## One kernel, two carrier densities

Let $G_\mu(r)=e^{-\mu r}/r$, with $\mu\ge 0$. It solves $(-\nabla^2+\mu^2)G_\mu=4\pi\delta$: the Poisson case is $\mu=0$, the modified Helmholtz case is $\mu>0$.

The setting is n-type Si at 300 K with 10¹⁷ mobile electrons per cm³ and relative permittivity $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute), used at every distance. In the model the electrons form a nondegenerate gas on a fixed neutralising background. A weak potential $\phi$ changes their density by $nq\phi/k_BT$, where $q$ is the elementary charge. Poisson's equation away from the source becomes $\nabla^2\phi=\mu_D^2\phi$ with

$$\mu_D=\sqrt{\frac{q^2n}{\varepsilon_0\varepsilon_r k_BT}} .$$

The screening length $1/\mu_D$ is 12.9 nm. Where the mobile electrons are depleted, $n=0$ and the kernel is $G_0=1/r$.

The aim is a sum of Gaussians with error at most $3\epsilon/r$ for $r_{\min}\le r\le r_{\max}$. Here $r_{\min}=$ 1 nm, $r_{\max}=$ 50 nm and $\epsilon=$ 10⁻⁶. Write $\Lambda=\ln(1/\epsilon)$ and assume $\Lambda\ge1$ and $\mu r_{\min}\le1$.

## The shared groundwork

**The integral.** Measure $r$ and $1/\mu$ in one chosen unit of length. Then

$$G_\mu(r)=\int_{-\infty}^{\infty}f(s)\,ds,\qquad f(s)=\frac{2}{\sqrt\pi}\exp\!\left(-r^2e^{2s}-\tfrac14\mu^2e^{-2s}+s\right).$$

To prove it for $\mu>0$, put $t=e^s$ and $u=rt-\mu/(2t)$. The first two terms of the exponent become $-u^2-\mu r$. The map $t\to\mu/(2rt)$ leaves $u^2$ unchanged, so averaging the integral with its image gives

$$\int_0^\infty e^{-u^2-\mu r}dt=\frac{e^{-\mu r}}{2r}\int_0^\infty e^{-u^2}\left(r+\frac{\mu}{2t^2}\right)dt=\frac{\sqrt\pi}{2r}e^{-\mu r}.$$

For $\mu=0$ it is the ordinary Gaussian integral.

**The step.** On the line $s+i\theta$ with $|\theta|\le\pi/6$, put $c=\cos2\theta\ge\tfrac12$. The same integral gives

$$\int_{-\infty}^{\infty}|f(s+i\theta)|\,ds=\frac{e^{-c\mu r}}{r\sqrt c}\le\frac{\sqrt2}{r}.$$

Since $f$ is analytic in this strip and tends uniformly to zero at its ends, the trapezoidal theorem for strips bounds the error of the infinite sum by $2\sqrt2/[r(e^{\pi^2/(3h)}-1)]$. This equals $\epsilon/r$ for

$$h=\frac{\pi^2}{3\ln(1+2\sqrt2/\epsilon)} .$$

Here $h=$ 0.221.

**The ends.** Keep the nodes $t_k=ae^{kh}$, $k=0,\dots,N$, with $N=\lceil\ln(b/a)/h\rceil$. The sum has $M=N+1$ terms:

$$S(r)=\frac{2h}{\sqrt\pi}\sum_{k=0}^{N}t_k\,e^{-\mu^2/(4t_k^2)}e^{-r^2t_k^2}.$$

The logarithmic derivative of $f$ is $1-2r^2t^2+\mu^2/(2t^2)$, which decreases with $t$. So $f$ has one maximum. If $f$ rises up to $a$ and falls beyond $b$, the dropped nodes on each side add up to no more than the integral over that side.

At the upper end take $b=\sqrt\Lambda/r_{\min}$. The upper tail is at most $\operatorname{erfc}(rb)/r\le e^{-r^2b^2}/r\le\epsilon/r$.

**Predict:** for $\mu=\mu_D$, which factor controls the lower end?

It is $e^{-\mu_D^2/(4t^2)}$. The lower tail is at most $e^{-\mu_D^2/(4a^2)}\operatorname{erf}(ra)/r$, so $a_D=\mu_D/(2\sqrt\Lambda)$ keeps it below $\epsilon/r$. The rise of $f$ up to $a_D$ is ensured by $\mu_Dr_{\max}\le2\Lambda$, which holds here. With these choices the sum for the screened kernel has $M=$ 28 Gaussians.

## Wrong attempt: its conclusion is false

Now treat the depleted region, $\mu=0$.

1. The integrand falls double-exponentially at both ends.
2. The lower limit $a_D$ found for the doped region can therefore stay.
3. Set the factors $e^{-\mu^2/(4t_k^2)}$ to 1 and keep all nodes.

**Wrong result:** the sum
$$S_W(r)=\frac{2h}{\sqrt\pi}\sum_{k=0}^{N}t_ke^{-r^2t_k^2},\qquad t_0=a_D,$$
represents $1/r$ within $3\epsilon/r$, with the same 28 terms and $M=O(\Lambda[\ln\Lambda+\ln(1/(\mu_Dr_{\min}))])$.

## The symptom

**Predict:** what should $rS_W(r)$ look like as a function of $r$, and what does it do at large $r$?

It should equal 1 within $3\epsilon$ over the whole interval. But $S_W$ is a finite sum of Gaussians, so $rS_W(r)\to0$ as $r\to\infty$. The decline has already set in inside the interval: at $r_{\max}$ the product is 0.511.

## The faulty line

**Before reading on, choose the faulty line among 1, 2 and 3.**

It is line 1. With $\mu=0$ the exponent is $-r^2e^{2s}+s$. As $s\to-\infty$ its first term vanishes, leaving

$$f(s)\simeq\frac{2}{\sqrt\pi}e^{s},$$

a single exponential. The double-exponential factor at this end came from $\mu$ and vanished with it. The integral lost below $a_D$ is

$$\frac{2}{\sqrt\pi}\int_0^{a_D}e^{-r^2t^2}dt=\frac{\operatorname{erf}(ra_D)}{r}.$$

For the nodes themselves, let $\eta(r)$ be $r$ times the sum of those dropped below $a_D$. As long as $2r^2a_D^2\le1$, $f$ rises up to $a_D$, and comparing each node with the integral on either side of it gives

$$\operatorname{erf}(ra_De^{-h})\le\eta(r)\le\operatorname{erf}(ra_D).$$

At $r_{\max}$ these bounds are 0.445 and 0.538, far above $\epsilon$.

The variable $t=e^s$ runs along a logarithmic axis, against which $rf(s)$ is plotted for $\mu=0$ at $r=$ 10 nm and 50 nm, and for $\mu=\mu_D$ at $r=$ 10 nm. The area under each curve is $rG_\mu(r)$, and the part to the left of $a_D$ is the lost integral times $r$. That part is negligible for the screened kernel, but for $\mu=0$ a slow tail extends below $a_D$ and holds a larger area at the larger distance.

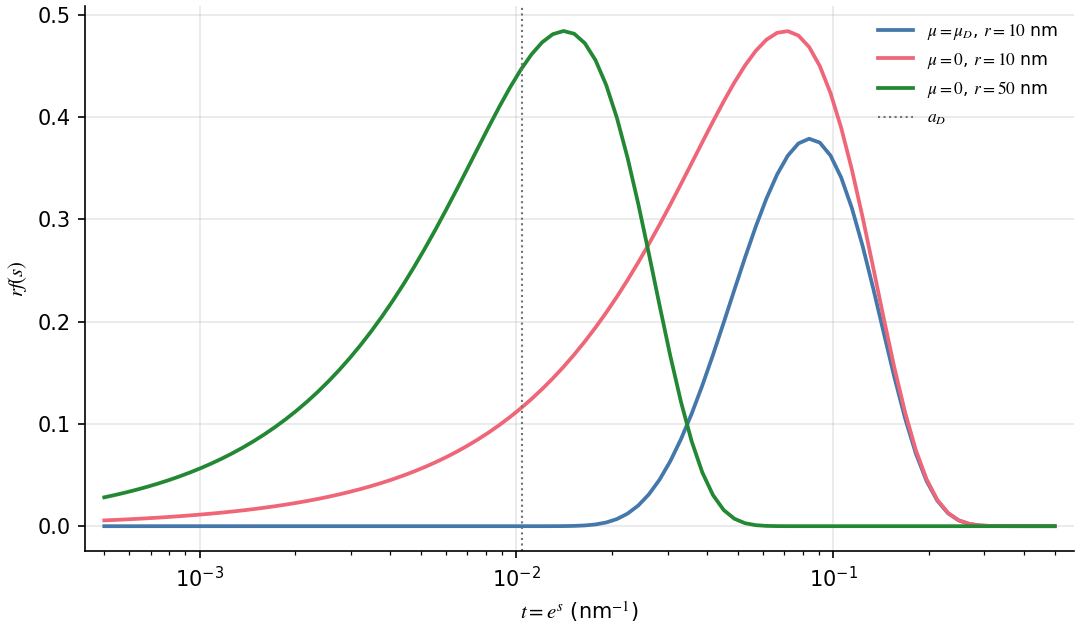

## The mended derivation

**Predict:** if the tail shrinks only like $a$, how must the lower limit depend on $\epsilon$ and $r_{\max}$?

Use $\operatorname{erf}(x)\le2x/\sqrt\pi$ and require $2r_{\max}a/\sqrt\pi=\epsilon$:

$$a_0=\frac{\sqrt\pi\,\epsilon}{2r_{\max}} .$$

Then $2r^2a_0^2\le\pi\epsilon^2/2<1$, so $f$ rises up to $a_0$ and the dropped nodes contribute at most $\epsilon/r$. At the upper end $2r^2b^2\ge2\Lambda>1$, so $f$ falls beyond $b$. The step and the two ends together give an error of at most $3\epsilon/r$.

The range to be covered is

$$\ln\frac{b}{a_0}=\Lambda+\ln\frac{r_{\max}}{r_{\min}}+\tfrac12\ln\Lambda+\ln\frac{2}{\sqrt\pi}.$$

Since $1/h=O(\Lambda)$,

$$M=O\!\left(\Lambda\left[\Lambda+\ln\frac{r_{\max}}{r_{\min}}\right]\right).$$

The term $\Lambda$ inside the bracket is the price of the single exponential. Here $M=$ 88.

The same nodes serve every $\mu$ with $0\le\mu\le1/r_{\min}$. The factor $e^{-\mu^2/(4t^2)}\le1$ cannot enlarge the tails, and $f$ still rises up to $a_0$. It still falls beyond $b$, because $2r^2b^2\ge2\Lambda\ge2$ exceeds $1+\mu^2/(2b^2)\le\tfrac32$. The count is thus an upper bound for the screened kernel too.

Each term separates:

$$e^{-t_k^2|\mathbf r-\mathbf r'|^2}=e^{-t_k^2(x-x')^2}e^{-t_k^2(y-y')^2}e^{-t_k^2(z-z')^2}.$$

Its action on an orbital product $\varphi_i^*\varphi_j$ in a Hartree–Fock Coulomb or exchange term is three successive one-dimensional convolutions.

## Size of the error in depleted Si

Two elementary charges of equal sign have the energy $U(r)=q^2/(4\pi\varepsilon_0\varepsilon_r r)$ in the depleted model. The wrong sum replaces it by $U_W=U\,rS_W$. The last column tests the mended sum $S_0$, built on $a_0$.

| $r$ (nm) | $U$ (meV) | $U_W$ (meV) | $U-U_W$ (meV) | Relative error of $S_W$ (%) | $\lvert rS_0-1\rvert$ |
|---|---|---|---|---|---|
| 1 | 123 | 122 | 1.29 | 1.05 | 1.81 × 10⁻⁸ |
| 10 | 12.3 | 11.0 | 1.29 | 10.5 | 1.78 × 10⁻⁷ |
| 50 | 2.46 | 1.26 | 1.20 | 48.9 | 8.94 × 10⁻⁷ |

At $r_{\max}$ the relative error of the wrong sum is 4.9 × 10⁵ times $\epsilon$. The mended sum stays within $3\epsilon$ at all three distances, at the cost of 60 more Gaussians.